**Lecturer:** Take a model ring of gate-defined quantum dots in a semiconductor: $M$ cells of length $a$, $L=Ma$, $\delta=2\pi/L$. Dot A of cell $j$ sits at $ja$ with energy $-\Delta$, dot B at $ja+a/2$ with energy $+\Delta$. Nearest neighbours are joined by real hoppings $-t_1$ (inside a cell) and $-t_2$ (between cells), and a doubly occupied dot costs $U$. The $N$ electrons have charge $-e$, $e>0$, and $X=\sum_i x_i$. With $\mathcal U=e^{i\delta X}$ and $z=\langle\Psi|\mathcal U|\Psi\rangle$ in the ground state, I claim, as $L\to\infty$:

1. In a gapped state $P_{\rm el}=-\frac{e}{2\pi}\,\mathrm{Im}\ln z$ modulo $e$, where $P_{\rm el}$ is dipole per length.
2. $\lambda^2=-\frac{L^2}{4\pi^2N}\ln|z|^2$ is finite for a gapped state and infinite for a metal with a noninteger number of electrons per cell.
3. For a Slater determinant, $z$ is a discrete Berry phase product.
4. Inversion about the origin forces the phase of $z$ to $0$ or $\pi$.

**Student:** Why not average $X$ itself?

**Lecturer:** Moving one electron once round the ring changes $X$ by $L$ but restores the state. $\mathcal U$ is unchanged by that move, so it is a legitimate operator. $P_{\rm el}$ is defined by $dP_{\rm el}/dt=$ electronic current, with the constant chosen so that a state of definite $X$ has $P_{\rm el}=-eX/L$.

## First derivation: twisting the many-electron state

**Lecturer:** Multiply each hop of displacement $d$ by $e^{-i\kappa d}$ and call the result $H(\kappa)$, with ground state $\Psi(\kappa)$ and energy $E(\kappa)$. Then $\partial_\kappa H=\hbar V$, with $V$ the total velocity. At $\kappa=\delta$ the twist is a change of basis, $H(\delta)=\mathcal U^\dagger H(0)\,\mathcal U$. So I may choose $\Psi(\delta)=\mathcal U^\dagger\Psi(0)$, which gives
$$z=\langle\Psi(\delta)|\Psi(0)\rangle .$$

Now vary the parameters slowly. With $Q=1-|\Psi\rangle\langle\Psi|$, the Schrödinger equation adds $i\hbar(H-E)^{-1}Q|\partial_t\Psi\rangle$ to $\Psi$ at first order. Also $Q|\partial_\kappa\Psi\rangle=-(H-E)^{-1}Q(\partial_\kappa H)|\Psi\rangle$. Hence
$$\langle V\rangle=\tfrac1\hbar\partial_\kappa E+2\,\mathrm{Im}\langle\partial_\kappa\Psi|\partial_t\Psi\rangle .$$

**Student:** That is a current. Where is the phase?

**Lecturer:** Define $\gamma=\int_0^\delta i\langle\Psi|\partial_\kappa\Psi\rangle\,d\kappa$. Differentiating in time and integrating by parts,
$$\partial_t\gamma=\int_0^\delta 2\,\mathrm{Im}\langle\partial_\kappa\Psi|\partial_t\Psi\rangle\,d\kappa .$$
The boundary terms cancel because $\mathcal U$ does not depend on time. Average the current $-e\langle V\rangle/L$ over the twist. Since $E(\delta)=E(0)$, the first term of $\langle V\rangle$ drops out, and
$$\frac{dP_{\rm el}}{dt}=-\frac{e}{L\delta}\,\partial_t\gamma=-\frac{e}{2\pi}\,\partial_t\gamma .$$

**Student:** But $\gamma$ is an integral over twists, and $z$ is a single overlap.

**Lecturer:** The gap $E_g$ closes that distance. Second-order perturbation theory gives
$$E''=\langle\partial_\kappa^2H\rangle-2\langle\partial_\kappa\Psi|(H-E)|\partial_\kappa\Psi\rangle .$$
Integrate over $\kappa$. The left side vanishes, because $E'$ is periodic too. If $\langle\partial^2_\kappa H\rangle$ has twist average $CL$, then
$$\int_0^\delta\|Q\,\partial_\kappa\Psi\|^2d\kappa\le\frac{\delta\,CL}{2E_g}.$$
By the Cauchy–Schwarz inequality, the path length $\ell=\int_0^\delta\|Q\,\partial_\kappa\Psi\|\,d\kappa$ obeys $\ell^2\le\delta^2CL/2E_g$. Finite-range, bounded hopping keeps $C$ bounded, so $\ell\to0$.

Let $\Psi_p$ start at $\Psi(0)$ and be parallel transported, $\langle\Psi_p|\partial_\kappa\Psi_p\rangle=0$. Then $z=e^{i\gamma}\langle\Psi_p(\delta)|\Psi_p(0)\rangle$. The two states differ by a vector of norm at most $\ell$, so the real part of their overlap is at least $1-\ell^2/2$. Therefore $\arg z-\gamma\to0$ modulo $2\pi$, which proves claim 1. Moreover $-\ln|z|^2\le\ell^2$ to leading order, so
$$\lambda^2\le\frac{CL}{2NE_g},$$
which is finite.

**Student:** That covers the insulator. A bound from above says nothing about a metal.

**Lecturer:** Translate a unique ground state by one cell. It returns up to a phase, while $\mathcal U$ acquires a factor $e^{\mp2\pi iN/M}$. If $N/M$ is not an integer, $z=0$ and $\lambda^2=\infty$.

For claim 3, let both spins fill the lower band, with orbitals $\psi_k=e^{ikx}u_k$ and $\psi_{k+2\pi/a}=\psi_k$. At momentum $k$, $\Psi(0)$ contains $u_k$ and $\Psi(\delta)$ contains $u_{k+\delta}$. The overlap of the determinants factorises. Reordering the orbitals costs $(-1)^{M-1}$ per spin, so
$$z=z_\sigma^2,\qquad z_\sigma=(-1)^{M-1}w,\qquad w=\prod_k\langle u_{k+\delta}|u_k\rangle .$$

For claim 4, inversion turns $\mathcal U$ into $\mathcal U^\dagger$. A unique ground state has definite parity, so $z=z^*$.

## Second derivation: localised orbitals

**Student:** I distrust the twist. Can you do without it?

**Lecturer:** Yes, for a Slater determinant. For one spin, let $A$ be $e^{i\delta x}$ projected onto the filled band. It acts as
$$A\psi_k=\langle u_{k+\delta}|u_k\rangle\,\psi_{k+\delta}.$$
The matrix element of $\mathcal U$ between determinants is $z_\sigma=\det A$. After $M$ steps every orbital returns, so $A^M=w$. The eigenvalues of $A$ are the $M$ roots of $w$, with phases $2\pi x_j/L$ and
$$x_j=\frac{a}{2\pi}\arg w+ja .$$
Their product is $(-1)^{M-1}w$. That is claim 3 again.

**Student:** You named those phases $x_j$. What makes them positions?

**Lecturer:** As $M\to\infty$, $\arg w\to\oint i\langle u_k|\partial_ku_k\rangle\,dk$. Build a Wannier orbital from the $\psi_k$ and use $x\psi_k=-i\partial_k\psi_k+ie^{ikx}\partial_ku_k$. The first term integrates to zero over the zone, so the orbital's mean position is
$$x_w=\frac{a}{2\pi}\oint i\langle u_k|\partial_ku_k\rangle\,dk .$$

Now let the orbitals evolve under a slow drive. They stay orthonormal, and Ehrenfest's theorem gives $d\langle x\rangle/dt=\langle v\rangle$ for each. With two spins per cell, the current is $-(2e/a)\,dx_w/dt$. At the end the orbitals span the final band, so their centre is the final $x_w$ modulo $a$. Thus
$$P_{\rm el}=-\frac{2e\,x_w}{a}=-\frac{e}{2\pi}\,2\arg w=-\frac{e}{2\pi}\arg z\quad(\text{modulo }e).$$

For localisation, expand each link:
$$|\langle u_{k+\delta}|u_k\rangle|^2=1-\delta^2g+\dots,\qquad g=\langle\partial_ku|(1-|u\rangle\langle u|)|\partial_ku\rangle .$$
With $N=2M$ this gives
$$\lambda^2=\frac{a}{2\pi}\int_0^{2\pi/a}g\,dk,$$
finite when a gap keeps $u_k$ smooth. In a partly filled lower band, with the upper band empty, $A$ sends the last filled orbital out of the filled set. One column of $A$ is zero, so $z=0$ and $\lambda^2=\infty$.

Inversion maps the set of centres onto itself, so $x_w=-x_w$ modulo $a$. Hence $x_w=0$ or $a/2$, and $\arg w$ is $0$ or $\pi$. Since $z=w^2$, determinants with both spins in the same orbitals then have phase $0$.

## A check on the dots

**Student:** Give me a number.

**Lecturer:** Set $t_1=t_2=t$ and $U=0$. The lower orbital is $u=(\cos\frac\theta2,\sin\frac\theta2)$ with $\tan\theta=(2t/\Delta)\cos(ka/2)$, so $g=(\partial_k\theta)^2/4$. With $y=ka/2$,
$$\lambda^2=\frac{t^2a^2\Delta^2}{4\pi}\int_0^\pi\frac{\sin^2y\,dy}{(\Delta^2+4t^2\cos^2y)^2}=\frac{t^2a^2}{8\Delta\sqrt{\Delta^2+4t^2}} .$$
It diverges as $\Delta\to0$, where the gap $2\Delta$ closes. For assumed values $a=$ 100 nm, $t=$ 1 meV and $\Delta=$ 1 meV, $\lambda=$ 23.6 nm. The bound of the first derivation, with $E_g=2\Delta$, gives 25.4 nm, which is larger, as it must be.

**Student:** And when can interactions give $\pi$?

**Lecturer:** Take $N=2M$ and $t\to0$. For $U<2\Delta$ each A dot holds a pair, and $z=1$. For $U>2\Delta$ each dot holds one electron, and
$$\delta X=2\pi(M-1)+\pi,\qquad z=-1 .$$
The polarisation differs by $e/2$ modulo $e$.

With hopping, a one-cell ring shows the same change of sign. Its singlet states are AA, BB and AB, with energies $U-2\Delta$, $U+2\Delta$ and $0$. AB couples to each of the others by $-2\sqrt2\,t$, and $\mathcal U=\mathrm{diag}(1,1,-1)$. The same $t$ and $\Delta$ give $z=$ 0.200 at $U=0$ and $z=$ −0.677 at an assumed $U=$ 8 meV.

Three values of the hopping $t$ are compared through $z$ of the one-cell ring as a function of $U$, with $\Delta=$ 1 meV held fixed. In each case $z$ passes from positive to negative as $U$ grows. The smaller $t$ is, the closer the curve comes to a step from $1$ to $-1$ at $U=2\Delta$, the result for $t\to0$.

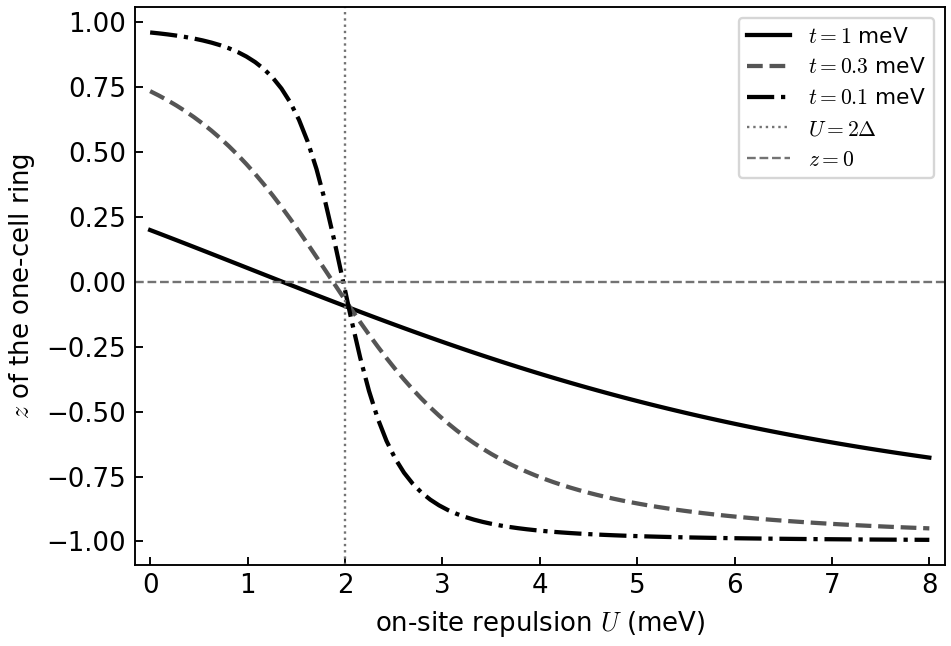

## What each route assumes

**Student:** So which premises am I buying?

**Lecturer:** For the polarisation and the bound on $\lambda$, the **first route** assumes:

- a unique ground state, with a gap that stays open for every twist, throughout the drive and as $L\to\infty$;
- bounded, finite-range hopping, and interactions that depend on the site occupations;
- a drive slow enough for first-order adiabatic theory at fixed $L$, with $L\to\infty$ taken afterwards;
- a bulk current that does not depend on the twist as $L\to\infty$, so that the twist average is the current of the untwisted ring.

Its metal argument needs translation symmetry and a unique ground state instead of a gap. It does not need independent electrons, except in claim 3.

The **second route** assumes:

- a Slater determinant with both spins in the same orbitals, and a prescribed one-electron Hamiltonian;
- translation symmetry, for the polarisation one isolated filled band per spin with $u_k$ smooth in $k$, and for the metal a partly filled lower band with the upper band empty;
- a drive that starts and stops smoothly and is slow enough for the evolved band, with its $k$-derivative, to approach the final band.

It needs no twist average, but it does not reach the interacting state with $z<0$. Both routes need inversion symmetry for claim 4.